In an ultrasoft pseudopotential, part of an electron's probability lies in augmentation charges at the atomic cores. The density of states must therefore be taken from $SG$, where $S$ is the overlap operator and $G=(zS-H)^{-1}$ the Green function at complex energy $z$ for Hamiltonian $H$. A tight-binding chain with one smooth orbital per site, fixed hopping and $S=1+q$ shows why.

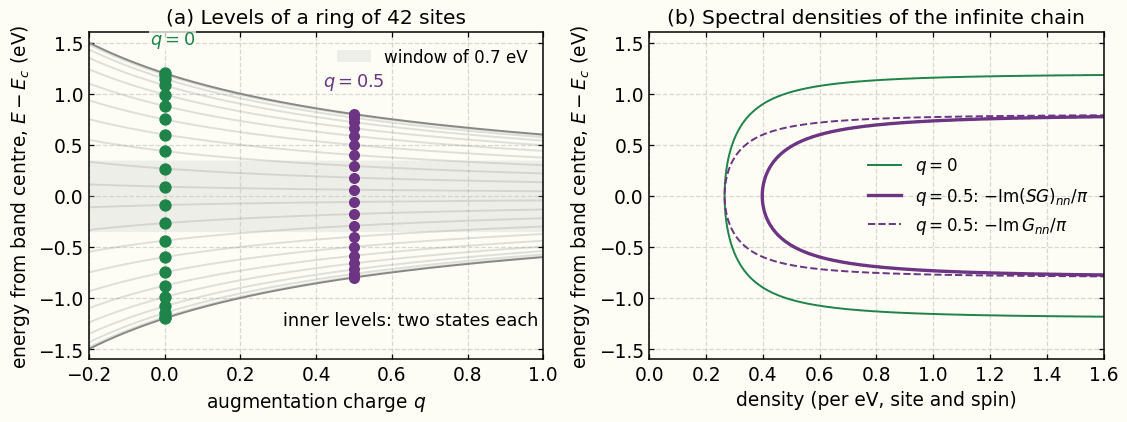

In panel (a), each dot inside the grey window stands for two states. The purple column has six such dots, hence 12 states on 42 sites within 0.7 eV:

$$\frac{12}{42\times0.7\ \text{eV}}\approx0.41\ \text{per eV, site and spin}.$$

At the band centre in panel (b), only one of the two purple curves agrees with this count. The other meets the green curve there, although the green column has fewer dots in the window.

The missing factor is $1+q$. At each level, $G_{nn}$ weights site $n$ by the smooth probability $|c_n|^2$, with $c_n$ the orbital's coefficient; $S$ raises this to the full $(1+q)|c_n|^2$. The dashed curve is thus a genuine spectral density, but of the smooth part alone.

The narrowing with $q$ reflects the fixed hopping between smooth orbitals; pseudopotentials that reproduce the same real band would need different hoppings.